**The circuit behind the test.** A metal gate lies on Al₂O₃ and p-type InGaAs, with indium on a fraction 0.53 of the group-III sites. The stack is at 300 K and biased into inversion. All capacitances, conductances and charges are per unit area. The oxide capacitance $C_{ox}$ is in series with a parallel pair: the depletion capacitance $C_D$ and the conductance $G_I$ that supplies electrons to the inversion layer. All three are positive constants at the chosen bias.

Small signals vary as $e^{j\omega t}$ with $\omega>0$. The measured admittance is written as a parallel pair, $Y=G+j\omega C$, so

$$\frac{Y}{j\omega}=C-j\frac{G}{\omega}.$$

The two curves to compare are the loss curve $L=G/\omega$ and the slope curve $D=-\omega\,dC/d\omega$. The claim is that both peak at

$$\omega_m=\frac{G_I}{C_{ox}+C_D},\qquad L_{max}=D_{max}=\frac{C_{ox}^2}{2(C_{ox}+C_D)}.$$

**Why no inversion capacitance appears.** The inversion layer is taken as an ideal sheet: its charge can change while the distance from the surface band edge to the electron quasi-Fermi level stays fixed. A change $\psi$ of surface potential then shifts that level by the full $\psi$ relative to the bulk, and the supply current is $G_I\psi$. A sheet without this property is treated further below.

## First derivation: sinusoidal steady state

**From the circuit to one relaxation.** Series impedances add:

$$\frac1Y=\frac1{j\omega C_{ox}}+\frac1{G_I+j\omega C_D},$$

which gives

$$\frac{Y}{j\omega}=C_{ox}\,\frac{G_I+j\omega C_D}{G_I+j\omega(C_{ox}+C_D)}.$$

The step to fill in is the division of the numerator by the denominator:

$$G_I+j\omega C_D=\frac{C_D}{C_{ox}+C_D}\big[G_I+j\omega(C_{ox}+C_D)\big]+\frac{C_{ox}G_I}{C_{ox}+C_D}.$$

With $x=\omega/\omega_m$ this becomes

$$C-j\frac G\omega=C_\infty+\frac{\Delta C}{1+jx},$$

$$C_\infty=\frac{C_{ox}C_D}{C_{ox}+C_D},\qquad \Delta C=\frac{C_{ox}^2}{C_{ox}+C_D}.$$

Here $C_\infty$ is the high-frequency limit of $C$. The low-frequency limit is $C_\infty+\Delta C=C_{ox}$.

**Separating the two curves.** Since $1/(1+jx)=(1-jx)/(1+x^2)$,

$$C=C_\infty+\frac{\Delta C}{1+x^2},\qquad L=\Delta C\,\frac{x}{1+x^2}.$$

Because $\omega\,d/d\omega=x\,d/dx$,

$$D=\Delta C\,\frac{2x^2}{(1+x^2)^2}.$$

**The maxima without a second derivative.** Subtract each curve from the proposed height:

$$\frac{\Delta C}{2}-L=\frac{\Delta C}{2}\,\frac{(1-x)^2}{1+x^2},$$

$$\frac{\Delta C}{2}-D=\frac{\Delta C}{2}\,\frac{(1-x^2)^2}{(1+x^2)^2}.$$

Both right-hand sides are nonnegative, and for $x>0$ both vanish at $x=1$ and nowhere else. Each curve therefore has a single global maximum, at $\omega=\omega_m$, of height $\Delta C/2$. This is the claim.

## Second derivation: charge after a voltage step

**The balance of charge.** Let the stack be at rest at its bias, and let the gate voltage rise by a small $v_0$ at $t=0$. Let $q$ be the added gate charge, $\psi$ the change in surface potential and $n$ the magnitude of the added electron charge. Then

$$q=C_{ox}(v_0-\psi)=C_D\psi+n,\qquad \frac{dn}{dt}=G_I\psi.$$

Differentiating the charge balance for $t>0$ gives

$$(C_{ox}+C_D)\frac{d\psi}{dt}=-G_I\psi.$$

The surface potential decays with the time constant $\tau=(C_{ox}+C_D)/G_I$.

**The starting value.** The supply current is finite, so $n=0$ just after the step. The charge balance then gives $\psi(0^+)=C_{ox}v_0/(C_{ox}+C_D)$, and

$$s(t)=\frac{q(t)}{v_0}=C_{ox}-\frac{C_{ox}^2}{C_{ox}+C_D}\,e^{-t/\tau}.$$

The gate charge per volt jumps to $s(0^+)=C_{ox}C_D/(C_{ox}+C_D)$ and then climbs to $C_{ox}$. The height of the climb is $A=C_{ox}^2/(C_{ox}+C_D)$.

**From a step to a sine wave.** A linear, time-invariant stack responds to any small voltage $v(t)$ by superposition of steps:

$$q(t)=s(0^+)\,v(t)+\int_0^\infty s'(\theta)\,v(t-\theta)\,d\theta.$$

Insert $v\propto e^{j\omega t}$. The current is $dq/dt$, so the ratio of charge to voltage is $C-jG/\omega$. Its real and imaginary parts give

$$C=s(0^+)+\int_0^\infty s'(\theta)\cos\omega\theta\,d\theta,$$

$$L=\int_0^\infty s'(\theta)\sin\omega\theta\,d\theta,$$

$$D=\int_0^\infty \omega\theta\,s'(\theta)\sin\omega\theta\,d\theta.$$

The last line follows by differentiating the first under the integral, which the exponential decay of $s'$ permits. The slope curve is thus the loss integral with an extra weight $\omega\theta$.

**The two integrals.** Put $s'(\theta)=(A/\tau)e^{-\theta/\tau}$, $y=\theta/\tau$ and $x=\omega\tau$. From $\int_0^\infty e^{-(1+jx)y}dy=1/(1+jx)$,

$$\int_0^\infty e^{-y}\sin(xy)\,dy=\frac{x}{1+x^2},$$

$$\int_0^\infty xy\,e^{-y}\sin(xy)\,dy=-x\frac{d}{dx}\frac1{1+x^2}=\frac{2x^2}{(1+x^2)^2}.$$

**The peaks on a logarithmic axis.** With $u=\ln(\omega\tau)$,

$$L=\frac A2\,\operatorname{sech}u,\qquad D=\frac A2\,\operatorname{sech}^2u.$$

Since $\cosh u\ge1$, with equality at $u=0$ alone, both curves peak at $\omega=1/\tau=G_I/(C_{ox}+C_D)$ with height $A/2=C_{ox}^2/[2(C_{ox}+C_D)]$. This is the claim again.

## Comments on using the result

**Equal peaks do not mean equal curves.** The ratio $D/L=\operatorname{sech}u$ is below 1 away from the peak, so the curves touch there and nowhere else. At half height the loss curve spans a frequency ratio $(2+\sqrt3)^2=$ 13.9, and the slope curve spans $(1+\sqrt2)^2=$ 5.83.

The loss curve and the slope curve touch at their common peak, and the slope curve falls off faster on both sides. Both are plotted in units of $\Delta C$ against $\omega/\omega_m$ for the ideal sheet, and the horizontal line marks half the peak height.

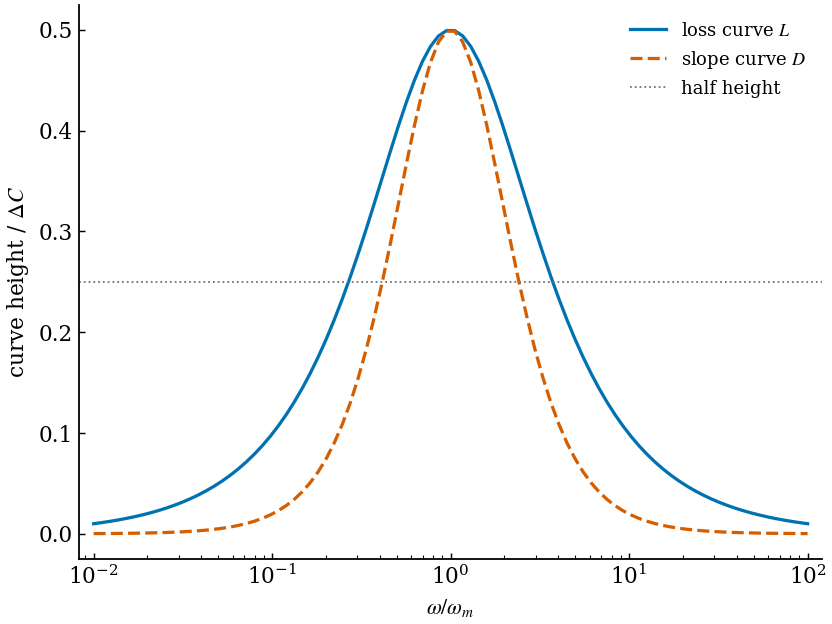

**Factors that spoil the comparison.** The slope is taken against the natural logarithm of frequency. A slope against $\log_{10}\omega$ must be divided by $\ln10$. Replacing $\omega$ by $f=\omega/2\pi$ leaves $D$ unchanged, because $\omega\,dC/d\omega=f\,dC/df$, but $G/f$ is $2\pi$ times $G/\omega$.

**What equal heights prove.** Suppose the response is a sum of finitely many relaxations with times $\tau_k$ and positive weights $p_k$, where $\sum_kp_k=1$. Set $s_k=2\omega\tau_k/(1+\omega^2\tau_k^2)$, which is positive and at most 1. Then

$$L=\frac{\Delta C}{2}\sum_kp_ks_k,\qquad D=\frac{\Delta C}{2}\sum_kp_ks_k^2\le L.$$

If $D$ peaks at $\omega_0$, then $D_{max}=D(\omega_0)\le L(\omega_0)\le L_{max}$. Equal heights require $s_k=1$ at $\omega_0$ for every $k$, so all $\tau_k$ equal $1/\omega_0$. Within this class, equal heights hold if and only if there is one relaxation time.

**Why equal positions are not enough.** Take two equally weighted relaxations with time ratio $r$, and measure $u$ from their logarithmic midpoint. With $a=\tfrac12\ln r$,

$$L=\frac{\Delta C}{2}\,\frac{\cosh a\cosh u}{\cosh^2u+\sinh^2a},$$

$$D=\Delta C\,\frac{1+\cosh2a\cosh2u}{(\cosh2u+\cosh2a)^2}.$$

The derivative of $L$ with respect to $\cosh u$ has the sign of $\sinh^2a-\cosh^2u$. That of $D$ with respect to $\cosh2u$ has the sign of $\cosh^22a-2-\cosh2a\cosh2u$. For $\cosh2a<2$ both are negative, so both peaks sit at $u=0$. Their heights are $(\Delta C/2)\operatorname{sech}a$ and $(\Delta C/2)\operatorname{sech}^2a$, which gives

$$\frac{D_{max}}{L_{max}}=\operatorname{sech}a=\frac{2\sqrt r}{1+r}.$$

For $r=$ 2.25 the ratio is 0.923: the positions agree and the heights do not.

**Why the height itself must be checked.** Let the supply branch store charge through a finite capacitance $C_S$ in series with $G_I$. This describes a non-ideal inversion sheet, and the same circuit describes a single trap level with one capture conductance. The response remains a single relaxation, with

$$\Delta C_S=\beta\,\Delta C,\qquad \tau_S=\beta\,\tau,\qquad \beta=\frac{C_S}{C_{ox}+C_D+C_S}<1.$$

The peaks are still equal, but they are lower by the factor $\beta$ and lie at a frequency higher by $1/\beta$. Equal peaks therefore establish one relaxation time. Within this circuit, the height $(C_{ox}-C_\infty)/2$ further establishes the limit $C_S\to\infty$ of the ideal sheet. Neither condition identifies the carriers' physical source: equal circuits have equal admittances. To assign the response to inversion, one needs the premise that the branch is minority-carrier supply.

**A worked model stack.** The oxide is 8 nm thick, with an assumed relative permittivity of 8. The semiconductor has an assumed relative permittivity of 14 and an assumed depletion width of 150 nm. The supply conductance is assumed to be 60 S m⁻². Each dielectric layer has capacitance $\varepsilon_0\kappa/d$, with $\kappa$ its relative permittivity and $d$ its thickness:

| Quantity | Model value |
|---|---|
| $C_{ox}$ | 0.00885 F m⁻² |
| $C_D$ | 8.26 × 10⁻⁴ F m⁻² |
| $\omega_m/2\pi$ | 986 Hz |
| Common peak height | 0.00405 F m⁻² |

With an assumed $C_S$ of 0.05 F m⁻², the factor is $\beta=$ 0.838. The common height becomes 0.00339 F m⁻², and the peak frequency becomes 1180 Hz. These values belong to the model stack.

## What each route assumes

**Both routes.** The signal is small enough for a linear response. The elements $C_{ox}$, $C_D$ and $G_I$ are positive and constant at the chosen bias, and the inversion sheet is ideal. Oxide leakage, series resistance and additional trap branches are absent.

**The steady-state route.** It assumes a sinusoidal response at each frequency and the series and parallel rules for complex impedances. The elements must have the same values at every frequency used, since $D$ compares neighbouring frequencies. No initial condition enters.

**The step route.** It assumes charge balance, a stack at rest before an ideal voltage step, and a finite supply current, which fixes $n(0^+)=0$. The elements must stay constant throughout the decay. Causality, linearity and time invariance then carry the step response over to sine waves, without the impedance rules.